# Monomer fraction of a dimerising precursor: limits and scaling

## Premises and the two formulas

I consider a precursor vapour in which a dimer and a monomer are in equilibrium, $\mathrm{D}\rightleftharpoons 2\mathrm{M}$. One formula unit is one monomer, has mass $m$ and carries one metal atom. I assume that both species are ideal gases at one temperature $T$, that no other reaction takes place, and that any carrier gas is ideal and inert. The precursor pressure $P=p_M+p_D$ is the sum of the two partial pressures and excludes the carrier. The dissociation constant $K=p_M^2/p_D$ has the unit of pressure and depends on $T$ alone. I write $k$ for Boltzmann's constant and $R$ for the gas constant.

Let $a$ be the fraction of formula units present as monomer. Then $2N$ formula units make $2aN$ monomers and $(1-a)N$ dimers, or $(1+a)N$ molecules, so

$$p_M=\frac{2a}{1+a}P,\qquad p_D=\frac{1-a}{1+a}P,\qquad K=\frac{4a^2}{1-a^2}P.$$

I solve the last relation for its positive root. Counting two metal atoms per dimer, I also obtain the metal-atom density $n=(p_M+2p_D)/kT$:

$$a=\sqrt{\frac{K}{K+4P}},\qquad n=\frac{2P}{(1+a)kT}.$$

The mole fraction of monomer among the precursor molecules is $2a/(1+a)$, which exceeds $a$ for $0<a<1$.

## Dimensional analysis

The equilibrium gas is specified by $P$, $K$, $kT$ and $m$. These four quantities contain three independent dimensions, so they form one dimensionless group, $P/K$. It follows that $a$ and $nkT/P$ are functions of this ratio, and that neither depends on $m$ at given $K$. I choose

$$x=\frac{4P}{K},\qquad a=(1+x)^{-1/2},\qquad g\equiv\frac{nkT}{P}=\frac{2}{1+a}.$$

Here $g$ is the mean number of metal atoms per molecule and lies between 1 and 2. The partial pressures are $p_D=(g-1)P$ and $p_M=(2-g)P$. Lowering $P$ by dilution and raising $K$ by the same factor have the same effect on the composition.

## Low and high pressure

**Monomer side, $P\ll K$.** The binomial series gives $a=1-x/2+3x^2/8-\dots$, which I insert into $g$:

$$a=1-\frac{2P}{K}+6\left(\frac PK\right)^2-\dots,\qquad g=1+\frac PK-2\left(\frac PK\right)^2+\dots$$

The dimer is the minority species, with $p_D\simeq P^2/K$. The second derivative of $(1+x)^{-1/2}$ lies between 0 and $3/4$ for every $x>0$, so Taylor's theorem bounds the error of the linear form:

$$0<a-\left(1-\frac x2\right)<\frac{3x^2}{8}.$$

**Dimer side, $P\gg K$.** I write $a=x^{-1/2}(1+1/x)^{-1/2}$ and use the same series in $1/x$:

$$a=\frac12\sqrt{\frac KP}\left(1-\frac{K}{8P}+\dots\right),\qquad g=2-\sqrt{\frac KP}+\frac{K}{2P}+\dots$$

The remainder in the bracket is bounded by $3/(8x^2)$. The monomer pressure is $p_M=\sqrt{KP}-K/2+\dots$, so it keeps growing with $P$ while the monomer fraction falls.

**When a single species suffices for counting metal.** The first correction to $g$ is linear in the small parameter on the monomer side and a square root on the dimer side. To turn this into thresholds I fix a relative tolerance $\varepsilon<1/2$ on $n$. The pure-dimer count $2P/kT$ is too high by the fraction $a$ of the true density, and the pure-monomer count $P/kT$ is too low by the fraction $(1-a)/2$. Requiring each error to be below $\varepsilon$ gives

$$\text{monomer count:}\quad \frac PK<\frac{\varepsilon(1-\varepsilon)}{(1-2\varepsilon)^2},\qquad\quad \text{dimer count:}\quad \frac PK>\frac{1-\varepsilon^2}{4\varepsilon^2}.$$

For $\varepsilon$ = 0.01 the thresholds on $P/K$ are 0.0103 and 2500. Between them lie 5.4 decades of pressure in which neither count meets the tolerance. For small $\varepsilon$ the ratio of the two thresholds scales as $1/(4\varepsilon^3)$.

## Local exponents, wall flux and crossovers

Differentiating $a(x)$ gives

$$\frac{\partial a}{\partial\ln P}=-\frac{\partial a}{\partial\ln K}=-\frac{a(1-a^2)}{2}.$$

The magnitude of this slope is greatest at $a^2=1/3$. The chain rule then gives the isothermal exponents

$$\frac{\partial\ln p_M}{\partial\ln P}=\frac{1+a}{2},\qquad \frac{\partial\ln n}{\partial\ln P}=1+\frac{a(1-a)}{2}.$$

A surface reaction whose rate is proportional to $p_M$, and which leaves the gas in equilibrium, therefore changes its apparent order in $P$ from 1 to $1/2$ as the pressure rises. The density is linear in $P$ in both limits. Its exponent has a maximum of $9/8$ at $a=1/2$.

For Maxwellian velocities, molecules of mass $m_i$ strike a wall with flux $p_i/\sqrt{2\pi m_ikT}$. A dimer has mass $2m$ and brings two metal atoms, so the incident metal flux is

$$J=\frac{p_M+\sqrt2\,p_D}{\sqrt{2\pi mkT}}=\frac{P\,\phi}{\sqrt{2\pi mkT}},\qquad \phi=1+(\sqrt2-1)(g-1).$$

The expansions of $g$ give $\phi\simeq1+(\sqrt2-1)P/K$ at low pressure and $\phi\simeq\sqrt2-(\sqrt2-1)\sqrt{K/P}$ at high pressure. At given $P$ and $T$, complete dimerisation thus doubles the metal density and raises the metal flux by $\sqrt2$. The monomer carries the share $\sqrt2\,a/(1-a+\sqrt2\,a)$ of $J$.

Each of these quantities defines its own crossover, which I locate with $x=a^{-2}-1$:

| Criterion | $a$ | $P/K$ |
|---|---|---|
| The asymptotes $1$ and $x^{-1/2}$ meet | $1/\sqrt2$ | $1/4$ |
| $a$ is steepest against $\ln P$ | $1/\sqrt3$ | $1/2$ |
| Half the metal is in monomers | $1/2$ | $3/4$ |
| Monomers carry half the metal flux | $\sqrt2-1$ | $(1+\sqrt2)/2$ |
| The partial pressures are equal | $1/3$ | $2$ |

All five lie within a factor of 8 in pressure. From here on I take $a=1/2$, or $x=3$, as the crossover.

The monomer's shares of the metal, of the metal flux and of the molecules fall along closely spaced curves when plotted against $P/K$, the only parameter on which they depend. They pass one half at $P/K=3/4$, $(1+\sqrt2)/2$ and $2$, respectively, whereas the fall itself spans several decades. The asymptotes $1$ and $x^{-1/2}$ lie above $a$ and depart from it most where they meet, at $P/K=1/4$.

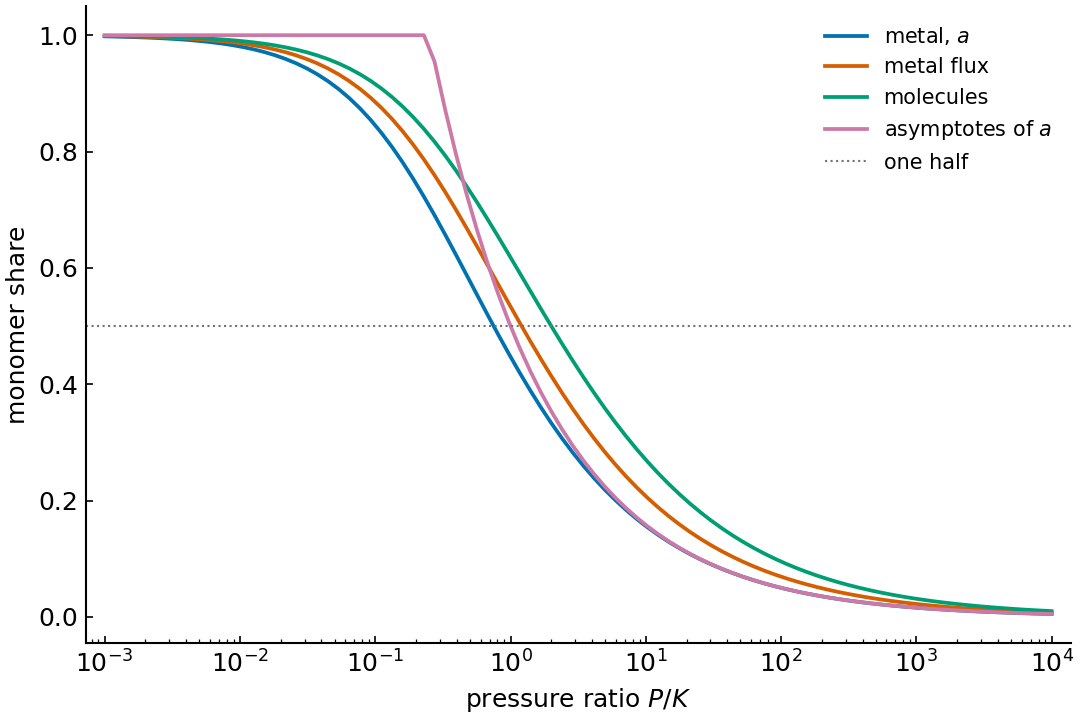

## Temperature at fixed pressure

I take the standard enthalpy $\Delta H>0$ and the standard entropy $\Delta S$ of dissociation, both per mole of dimer, to be independent of temperature. With standard pressure $p^\circ$,

$$K=p^\circ\exp\left(\frac{\Delta S}{R}-\frac{\Delta H}{RT}\right).$$

In this section the gas is homogeneous, with no condensed phase. The condition $K=4P/3$ fixes the crossover temperature,

$$T_{1/2}=\frac{\Delta H}{Rb},\qquad b=\frac{\Delta S}{R}+\ln\frac{3p^\circ}{4P},$$

which exists when $b>0$. In these variables

$$x=3\exp\left[b\left(\frac{T_{1/2}}{T}-1\right)\right].$$

The enthalpy therefore sets the temperature scale, while entropy and pressure set the shape of the curve through $b$. I define the width $w$ as the reciprocal of $\partial a/\partial T$ at the crossover. Since $\partial\ln K/\partial T=\Delta H/RT^2$ and $a(1-a^2)/2=3/16$ there,

$$\frac{w}{T_{1/2}}=\frac{16}{3b},\qquad \frac{d\ln T_{1/2}}{d\ln P}=\frac1b.$$

**Cold and hot sides.** Where $x\gg1$, the form $a\simeq x^{-1/2}$ varies as $\exp(-\Delta H/2RT)$, with relative correction $-1/(2x)$. Where $x\ll1$, the remaining dimer fraction $1-a\simeq x/2$ varies as $\exp(+\Delta H/RT)$, with relative correction $-3x/4$. The two Arrhenius slopes differ in magnitude by a factor of 2.

**Large $b$.** A chosen fraction $a$ is reached at

$$T_a=\frac{T_{1/2}}{1+\ell/b}=T_{1/2}\left(1-\frac{\ell}{b}+\frac{\ell^2}{b^2}-\dots\right),\qquad \ell=\ln\frac{a^{-2}-1}{3},$$

where the series requires $|\ell|<b$. The relative width $w/T_{1/2}$ falls as $1/b$. As $T\to\infty$ the model gives $x\to3e^{-b}$, so the limiting fraction is $1-\tfrac32e^{-b}$ to first order in $e^{-b}$.

**Small $b$.** The same limiting fraction, $(1+3e^{-b})^{-1/2}$, becomes $1/2+3b/16+\dots$. Heating then carries the gas just past the crossover and no further.

## A saturated source

Over a pure liquid, $P$ is no longer independent of $T$. I assume that the chemical potential of the liquid does not depend on pressure and that the enthalpy of vaporisation $L$, per mole of gaseous dimer, is constant. With $p_0$ the dimer pressure at a reference temperature $T_0$, the Clausius–Clapeyron relation and the dissociation equilibrium give

$$p_D=p_0\exp\left[-\frac LR\left(\frac1T-\frac1{T_0}\right)\right],\qquad p_M=\sqrt{Kp_D}.$$

The natural group is now $s=\sqrt{K/p_D}=p_M/p_D$, and $a=s/(2+s)$. For small $s$ this is $s/2-s^2/4+\dots$, for large $s$ it is $1-2/s+\dots$, and the crossover lies at $s=2$.

Because $d\ln s/dT=(\Delta H-L)/2RT^2$, I find along the saturation curve

$$\frac{d\ln a}{dT}=(1-a)\frac{\Delta H-L}{2RT^2},\qquad \frac{d\ln n}{dT}=\frac{L+a(\Delta H-L)/2}{RT^2}-\frac1T.$$

Warming the source raises the monomer fraction if $\Delta H>L$ and lowers it if $\Delta H<L$. At $\Delta H=L$ the rise in pressure cancels the rise in $K$, and the composition stays constant.

## A fixed dose in a closed volume

When a known amount of vapour fills a chamber, $n$ is prescribed and $P$ follows. Then $p_M=ankT$ and $p_D=(1-a)nkT/2$. With $z=nkT/K$ the equilibrium condition reads $2za^2+a-1=0$, so

$$a=\frac{2}{1+\sqrt{1+8z}},\qquad P=\frac{1+a}{2}\,nkT.$$

The limits are $a=1-2z+8z^2-\dots$ for small $z$ and $a=(2z)^{-1/2}-1/(4z)+\dots$ for large $z$, and the crossover lies at $z=1$.

If the dose left the source with monomer fraction $a_s$, its final pressure is $(1+a)/(1+a_s)$ times the pressure it would have with its composition frozen. This factor tends to 2 when a dimeric dose dissociates fully.

## Numbers for a model trimethylaluminium source

I model trimethylaluminium as a monomer $\mathrm{Al(CH_3)_3}$ of mass 72 amu that pairs into dimers, held as a liquid at $T_0$ = 300 K. I assume the round parameters $\Delta H$ = 85 kJ/mol, $\Delta S$ = 180 J/(mol K), $p_0$ = 1500 Pa and $L$ = 40 kJ/mol, with $p^\circ$ = 100 kPa. Every result below belongs to this model and is no measured property of the compound.

At the source, $K$ = 0.400 Pa and $p_M$ = 24.5 Pa, so $P$ = 1525 Pa. I compare this state with vapour diluted to $P$ = 10 Pa and with vapour heated, away from the liquid, to a reactor temperature of 450 K, where $K$ = 34.3 kPa.

| State | $T$ (K) | $P$ (Pa) | $x$ | $a$ | $n$ (cm⁻³) |
|---|---|---|---|---|---|
| Source | 300 | 1525 | 1.52 × 10⁴ | 0.0081 | 7.30 × 10¹⁷ |
| Diluted | 300 | 10 | 99.9 | 0.0996 | 4.39 × 10¹⁵ |
| Heated | 450 | 1525 | 0.178 | 0.9215 | 2.55 × 10¹⁷ |
| Diluted and heated | 450 | 10 | 0.00117 | 0.9994 | 1.61 × 10¹⁵ |

With the tolerance 0.01, the dimer count is adequate in the source and the monomer count in the diluted and heated gas. Neither is adequate in the two intermediate states.

**Pressure scaling.** In the source, the square-root law for $a$ has a relative correction of magnitude $K/8P$ = 3.28 × 10⁻⁵. Dilution raises $a$ by a factor of 12.29, against 12.35 from that law. Reaching the crossover at 300 K requires dilution to 0.300 Pa. The incident metal flux in the source is 3.85 × 10²¹ cm⁻² s⁻¹, of which monomers carry the fraction 0.0114.

**Temperature scaling.** At the source pressure, $b$ = 25.5, $T_{1/2}$ = 400 K and $w$ = 83.6 K. At 10 Pa, $b$ = 30.6, $T_{1/2}$ = 334 K and $w$ = 58.3 K, and $a$ rises from $1/10$ at 300 K to $9/10$ at 365 K. Both crossover temperatures lie between the source and reactor temperatures.

**Drift of the source.** Along the saturation curve, $d\ln n/dT$ = 0.0504 K⁻¹ and $d\ln a/dT$ = 0.0298 K⁻¹. The latter is smaller than the fixed-pressure value, $(1-a^2)\Delta H/2RT^2$ = 0.0568 K⁻¹, because evaporation raises $P$.

**Sensitivity to the assumed enthalpy.** Lowering $\Delta H$ by $\delta$ = 5 kJ/mol at fixed $\Delta S$ and $p_0$ multiplies $s$ by $\exp(\delta/2RT_0)$ = 2.72. The source fraction becomes 0.0218, and the dimer count then misses the tolerance.

**One dose.** I let 10 cm³ of source vapour, containing 7.30 × 10¹⁸ aluminium atoms, expand into an evacuated chamber of 10000 cm³. At 300 K this gives $z$ = 7.55, $a$ = 0.226 and $P$ = 1.85 Pa. At 450 K it gives $z$ = 1.32 × 10⁻⁴, $a$ = 0.9997 and $P$ = 4.54 Pa, which is 1.98 times the pressure of the same dose with its composition frozen.